# Quadratic and hybrid tetrahedron schemes at a van Hove point

**Conventions.** The density of states of one band $E_{\mathbf k}$, per cell and per spin, is

$$g(E)=\frac{\Omega}{(2\pi)^d}\int d^dk\;\delta(E-E_{\mathbf k}),$$

where $\Omega$ is the cell volume, or the cell area $A$ for $d=2$. The zone is tiled by tetrahedra ($d=3$) or triangles ($d=2$). Inside one of them, $\mathbf k=\sum_i\lambda_i\mathbf k_i$, with corners $\mathbf k_i$, $\lambda_i\ge0$ and $\sum_i\lambda_i=1$. The band energy is $e_i$ at corner $i$ and $e_{ij}$ at the midpoint of edge $ij$. A scheme replaces $E_{\mathbf k}$ by an interpolant and integrates that. At a critical point of energy $E_c$, the Hessian $H$ of the band has eigenvalues $\pm\hbar^2/m_\mu$ with $m_\mu>0$. We write $\varepsilon=E-E_c$ and measure $\boldsymbol\kappa$ from that point.

## Problem 1. Ten points

Show that

$$Q=\sum_i\lambda_i(2\lambda_i-1)e_i+4\sum_{i<j}\lambda_i\lambda_je_{ij}\tag{1}$$

reproduces every quadratic band, and find its difference from the linear interpolant $L=\sum_i\lambda_ie_i$.

**Solution.** *Why ten suffice.* At corner $i$, $\lambda_i=1$ and $Q=e_i$. At the midpoint of edge $ij$, $\lambda_i=\lambda_j=1/2$ and $Q=e_{ij}$. Each of the ten weight functions is thus 1 at its own node and 0 at the other nine, so they are linearly independent. The polynomials of degree at most two in three variables form a ten-dimensional space. The weights are therefore a basis of it, and a quadratic band equals its interpolant.

*Why neighbours fit.* On a face one $\lambda_i$ vanishes, and (1) contains just the six nodes of that face. Hence $Q$ is continuous across faces. The same six-point formula serves for triangles.

*What the midpoints add.* Inserting $2\lambda_i-1=1-2\sum_{j\ne i}\lambda_j$ gives

$$L-Q=2\sum_{i<j}\lambda_i\lambda_j\,(e_i+e_j-2e_{ij}).\tag{2}$$

## Problem 2. The window of the linear scheme

For a quadratic band with smallest mass $m$, on a mesh with longest edge $h$, bound the error of $L$ and of the number of states $\mathcal N(E)$ below $E$.

**Solution.** *The gradient drops out.* With $\mathbf s_{ij}=\mathbf k_j-\mathbf k_i$, the bracket in (2) is $\mathbf s_{ij}^TH\mathbf s_{ij}/4$, so

$$L-E_{\mathbf k}=\frac12\sum_{i<j}\lambda_i\lambda_j\,\mathbf s_{ij}^TH\mathbf s_{ij}.\tag{3}$$

Each quadratic form is at most $\hbar^2h^2/m$ in magnitude. Also $\sum_{i<j}\lambda_i\lambda_j=(1-\sum_i\lambda_i^2)/2\le d/[2(d+1)]$, with equality at the centroid. Therefore

$$|L-E_{\mathbf k}|\le w=\frac{d}{4(d+1)}\,\frac{\hbar^2h^2}{m}.\tag{4}$$

The prefactor is $3/16$ for tetrahedra and $1/6$ for triangles.

*What "window" means.* No state is moved in energy by more than $w$, so

$$\mathcal N(E-w)\le\mathcal N_L(E)\le\mathcal N(E+w).$$

The count in an energy bin is wrong by at most the number of states within $w$ of its edges. This bound leaves the shape of $g$ within $w$ of $E_c$ undetermined.

## Problem 3. The form to be kept

Find $g$ for the two-dimensional saddle $E_{\mathbf k}-E_c=\hbar^2\kappa_x^2/2m_1-\hbar^2\kappa_y^2/2m_2$.

**Solution.** *Factorise first.* Choose an energy scale $\Delta>0$ and define $p,q$ by

$$\sqrt\Delta\,p=\frac{\hbar\kappa_x}{\sqrt{2m_1}}+\frac{\hbar\kappa_y}{\sqrt{2m_2}},\qquad \sqrt\Delta\,q=\frac{\hbar\kappa_x}{\sqrt{2m_1}}-\frac{\hbar\kappa_y}{\sqrt{2m_2}}.$$

Then $E_{\mathbf k}-E_c=\Delta pq$ and $d^2k=\Delta\sqrt{m_1m_2}\,dp\,dq/\hbar^2$. A unit area of the $(p,q)$ plane holds $C\Delta/2$ states, where

$$C=\frac{A\sqrt{m_1m_2}}{2\pi^2\hbar^2}.\tag{5}$$

Take the patch $|p|,|q|\le P$. Integrating the delta function over $q$ leaves $1/(\Delta|p|)$, provided $|p|\ge|\varepsilon|/(\Delta P)$. Both signs of $p$ contribute, so for $0<|\varepsilon|<W$

$$g=C\int_{|\varepsilon|/(\Delta P)}^{P}\frac{dp}{p}=C\ln\frac{W}{|\varepsilon|},\qquad W=\Delta P^2.\tag{6}$$

*Two kinds of constant.* The masses fix $C$, whereas $W$ depends on the region integrated over.

*Why $Q$ keeps the singularity.* For a quadratic band $Q=E_{\mathbf k}$, so the quadratic scheme returns (6) on any mesh that tiles the patch. The same argument covers a three-dimensional minimum. There the enclosed ellipsoid has semi-axes $\sqrt{2m_\mu\varepsilon}/\hbar$, and differentiating its volume gives $g=\Omega\sqrt{2m_1m_2m_3\varepsilon}/(2\pi^2\hbar^3)$.

## Problem 4. What the linear scheme returns instead

Put nodes at integer $p,q$, with integer $P$, and cut each unit square along the direction $(1,1)$. Find the largest error of $L$ and the linear density of states $g_L$ at and just above the saddle energy.

**Solution.** *One curved edge per triangle.* The product $pq$ is linear along $(1,0)$ and $(0,1)$, while $\mathbf s^TH\mathbf s=2\Delta$ along $(1,1)$. By (3) the error is $\Delta\lambda_i\lambda_j$, with $i,j$ the ends of that edge. Its maximum, the window of this mesh, is $\Delta/4$.

*A false spike.* The triangle $(0,0),(1,0),(0,-1)$ has all corners at $E_c$, and so has its image under inversion. On both, $L$ is constant. Each triangle holds $C\Delta/4$ states, so $g_L$ contains the term $(C\Delta/2)\,\delta(\varepsilon)$.

*A false plateau.* Measure energies from $E_c$. A triangle with corner values $0,0,e$, where $e>0$, has the fraction $1-(1-\varepsilon/e)^2$ of its area below $\varepsilon$. The slope at $\varepsilon\to0^+$ is $2/e$. A triangle with values $0,e,e'$, both $e$ and $e'$ positive, has the fraction $\varepsilon^2/(ee')$ and zero slope. No triangle has corners of both signs, because the axes are mesh lines. Along each of the four half-axes the triangles of the first kind have $e=j\Delta$, $j=1,\dots,P$. Hence

$$g_L(0^+)=2C\sum_{j=1}^{P}\frac1j=C\left[\ln\frac W\Delta+2\gamma+O(1/P)\right],\tag{7}$$

where $\gamma$ is Euler's constant. For large $P$, as $\varepsilon\to0^+$, the linear scheme stops at the height that (6) reaches at $\varepsilon=e^{-2\gamma}\Delta$, that is, at 0.315 $\Delta$. 

## Problem 5. The hybrid scheme

Keep $Q$ on each original tetrahedron. Cut the tetrahedron into eight, repeat until $n$ cuts are made, and apply the linear scheme to the pieces, with corner values taken from $Q$. Find the new window.

**Solution.** *The cut has to be specified.* Joining the edge midpoints gives four corner tetrahedra and an octahedron. Splitting the octahedron introduces a diagonal that is not half of a parent edge, so the halving of $h$ needs an argument.

In mesh coordinates $x_1,x_2,x_3$, take the planes on which some $x_\mu$ or $x_\mu-x_\nu$ is an integer. They divide each mesh cell into six tetrahedra, such as $1\ge x_1\ge x_2\ge x_3\ge0$. The planes at multiples of $1/2$ include these and form the same pattern at half the scale. Each tetrahedron therefore splits into eight of equal volume, whose corners are its ten nodes, and the longest edge of the mesh is halved. A triangle splits likewise into four.

*The gain.* Within a parent, $Q$ is quadratic. Thus (4) applies, with $m$ taken from the Hessian of $Q$, and the piecewise linear interpolant $L_n$ obeys

$$|L_n-Q|\le w_n=4^{-n}w.\tag{8}$$

This takes $8^n$ pieces per tetrahedron, or $4^n$ per triangle, and no new band energies. In Problem 4 a cut sends $\Delta\to\Delta/4$ and $P\to2P$ at fixed $W$. It divides the spike weight by four and, for large $P$, raises the plateau by $C\ln4$.

*What cutting leaves.* For a general band, $|L_n-E_{\mathbf k}|\le w_n+\max|Q-E_{\mathbf k}|$. Since (1) reproduces the quadratic Taylor polynomial, the last term is $O(h^3)$ wherever the third derivatives are bounded. It does not depend on $n$.

## Problem 6. The M point of graphene

Model the upper $\pi$ band by nearest-neighbour hopping between orthogonal orbitals, with assumed hopping energy $t$ = 3 eV and assumed lattice constant $a$ = 0.25 nm:

$$E_{\mathbf k}=t\sqrt{1+4\cos\frac{\sqrt3k_xa}{2}\cos\frac{k_ya}{2}+4\cos^2\frac{k_ya}{2}},\qquad A=\frac{\sqrt3}{2}a^2.$$

All numbers below belong to this model. Find $C$ and $W$ for the saddle at $\mathrm M=(2\pi/(\sqrt3a),0)$.

**Solution.** *Factorise again.* Set $u=a(\sqrt3\kappa_x+\kappa_y)/4$ and $v=a(\sqrt3\kappa_x-\kappa_y)/4$. Then

$$E_{\mathbf k}=t\sqrt{1+8\sin u\,\sin v\,\cos(u-v)}.\tag{9}$$

One zone is $0\le u,v<\pi$, with state measure $du\,dv/\pi^2$. The band equals $E_c=t$ on the straight lines $u=0$, $v=0$ and $u-v=\pi/2$, modulo $\pi$. They cross at three equivalent saddles per zone and bound a hexagon around $\Gamma$, inside which $E_{\mathbf k}>t$.

*The masses.* To second order, $E_{\mathbf k}-t=4tuv=ta^2(3\kappa_x^2-\kappa_y^2)/4$. With (5),

$$m_1=\frac{2\hbar^2}{3ta^2},\qquad m_2=\frac{2\hbar^2}{ta^2},\qquad C=\frac1{2\pi^2t}.$$

The masses are 0.271 and 0.813 electron masses, and the three saddles together have $3C$ = 0.0507 eV$^{-1}$.

*The constant $W$ needs the whole contour.* As $\varepsilon\to0^+$ the contour approaches the hexagon, and by symmetry it consists of twelve equal arcs. To leading order, one arc runs from the diagonal $u=v=u_0=\sqrt{\varepsilon/4t}$ to the middle of a side, $u=\pi/4$. Along it $v\to0$ and $\partial E_{\mathbf k}/\partial v\to2t\sin2u$. Up to terms that vanish with $\varepsilon$,

$$g=\frac{12}{\pi^2}\int_{u_0}^{\pi/4}\frac{du}{2t\sin2u}=\frac{3}{\pi^2t}\ln\cot u_0\simeq3C\ln\frac{4t}{\varepsilon}.\tag{10}$$

Hence $W=4t$ = 12 eV.

## Problem 7. The three schemes at M

Use an $N\times N$ mesh with $N$ = 24 and corners at $u=\pi p/N$, $v=\pi q/N$ for integer $p,q$, triangulated as in Problem 4. Compare the schemes at $E=t$. How many cuts bring the window below 1 meV?

**Solution.** *The scales.* All edges have length $h=4\pi/(\sqrt3aN)$ = 1.21 nm$^{-1}$. The quadratic part of the band is $\Delta pq$, with

$$\Delta=\frac{4\pi^2t}{N^2}=\frac{\hbar^2h^2}{2m_1}.$$

Its window is $\Delta/4$ = 51.4 meV.

*Linear.* Because $N$ is even, the lines $E_{\mathbf k}=t$ are mesh lines. The two flat triangles at each saddle are therefore flat for the full band (9) as well. Each holds $1/(2N^2)$ states, giving a spike of weight $3/N^2$.

*Quadratic.* On the triangle $(0,0),(1,0),(0,-1)$, five nodes have energy $t$. The sixth, $(1/2,-1/2)$, has $t[2\cos(\pi/N)-1]$. With $\lambda_1,\lambda_2$ belonging to the corners away from M, (1) becomes

$$Q=t-\Delta'\lambda_1\lambda_2,\qquad\Delta'=16t\sin^2\frac{\pi}{2N}.$$

The state measure is $d\lambda_1d\lambda_2/N^2$. Integration over $\lambda_2$ leaves $\int d\lambda_1/(\Delta'\lambda_1)$ between the roots of $\lambda_1(1-\lambda_1)=|\varepsilon|/\Delta'$. For $-\Delta'/4<\varepsilon<0$, the six triangles thus contribute

$$\frac{6}{N^2\Delta'}\ln\frac{1+r}{1-r},\qquad r=\sqrt{1-\frac{4|\varepsilon|}{\Delta'}}.$$

As $\varepsilon\to0^-$ this behaves as $3C(\Delta/\Delta')\ln(\Delta'/|\varepsilon|)$, with $\Delta/\Delta'$ = 1.0014. The spike has become a logarithm.

*Hybrid.* Put $\eta=2^{-n}$. On the sides of the hexagon $Q=t$, so one sub-triangle of each flat triangle stays flat, and the spike weight is $3\eta^2/N^2$. Counting the sub-triangles along the six sides as in Problem 4 gives the plateau, with $Q$ written as a function of $(p,q)$:

$$g_n(t^+)=\frac{6\eta^2}{N^2}\sum_{j=1}^{N/(2\eta)}\frac1{Q(j\eta,\eta)-t}.\tag{11}$$

In the table, "resampled" is (11) with the true band in place of $Q$. "Estimate" is (7) for three saddles with $W=4t$, namely $3C[\ln(4t/\eta^2\Delta)+2\gamma]$. The last three columns are in eV$^{-1}$.

| $n$ | Window $\eta^2\Delta/4$ (meV) | Spike weight | Hybrid | Resampled | Estimate |
|---|---|---|---|---|---|
| 0 | 51.4 | 0.00521 | 0.287 | 0.287 | 0.265 |
| 1 | 12.9 | 0.00130 | 0.346 | 0.346 | 0.335 |
| 2 | 3.21 | 3.26 × 10⁻⁴ | 0.404 | 0.410 | 0.405 |
| 3 | 0.803 | 8.14 × 10⁻⁵ | 0.458 | 0.478 | 0.475 |
| 4 | 0.201 | 2.03 × 10⁻⁵ | 0.502 | 0.547 | 0.545 |

Three cuts bring the window below 1 meV. The hybrid and resampled values coincide for $n\le1$, where every corner is a sampled node.

*Where the factor four ends.* On the edge from M to $(1,1)$, let $b_{1/2}$ and $b_1$ be the values of $E_{\mathbf k}-t$ at the midpoint and the far end. Then

$$Q(\eta,\eta)-t=\alpha\eta+\beta\eta^2,\qquad\alpha=4b_{1/2}-b_1,\qquad\beta=2b_1-4b_{1/2}.$$

Along this edge (9) expands as $E_{\mathbf k}-t=\Delta p^2-7\Delta^2p^4/(12t)+\dots$, so to leading order $\alpha=7\Delta^2/(16t)$ and $\beta=\Delta$. The quartic term gives $Q$ a slope at M that the band lacks.

The sampled energies give $\alpha$ = 5.68 meV and $\beta$ = 192 meV. At $n=4$ the first denominator in (11) is 1.38 times its true value, and the hybrid plateau lies 8.1 % below the resampled one. The terms $\alpha\eta$ and $\beta\eta^2$ are equal at $n=\log_2(\beta/\alpha)$ = 5.1. Beyond that, the factor by which this denominator falls per cut tends to two instead of four. Since $\beta/\alpha\propto N^2$ to leading order, each doubling of $N$ postpones the crossover by two cuts.

A bend near $n$ = 5.1 takes $Q(\eta,\eta)-t$ from the true band towards the line $\alpha\eta$ in the plot, drawn for $N$ = 24 and $t$ = 3 eV with $n$ treated as continuous. The interpolant and the band agree exactly at the sampled nodes, $n=0$ and $n=1$. At large $n$ the true $E_{\mathbf k}-t$ keeps falling by a factor of four per cut, so further cuts only increase the relative error of the first denominator in (11).

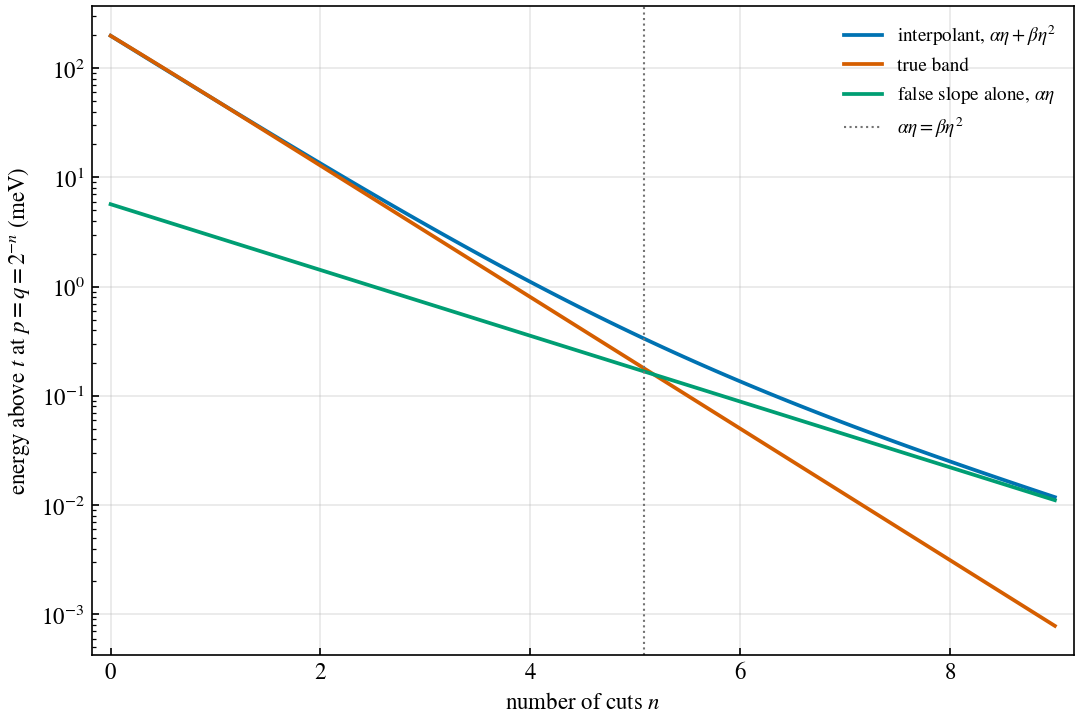

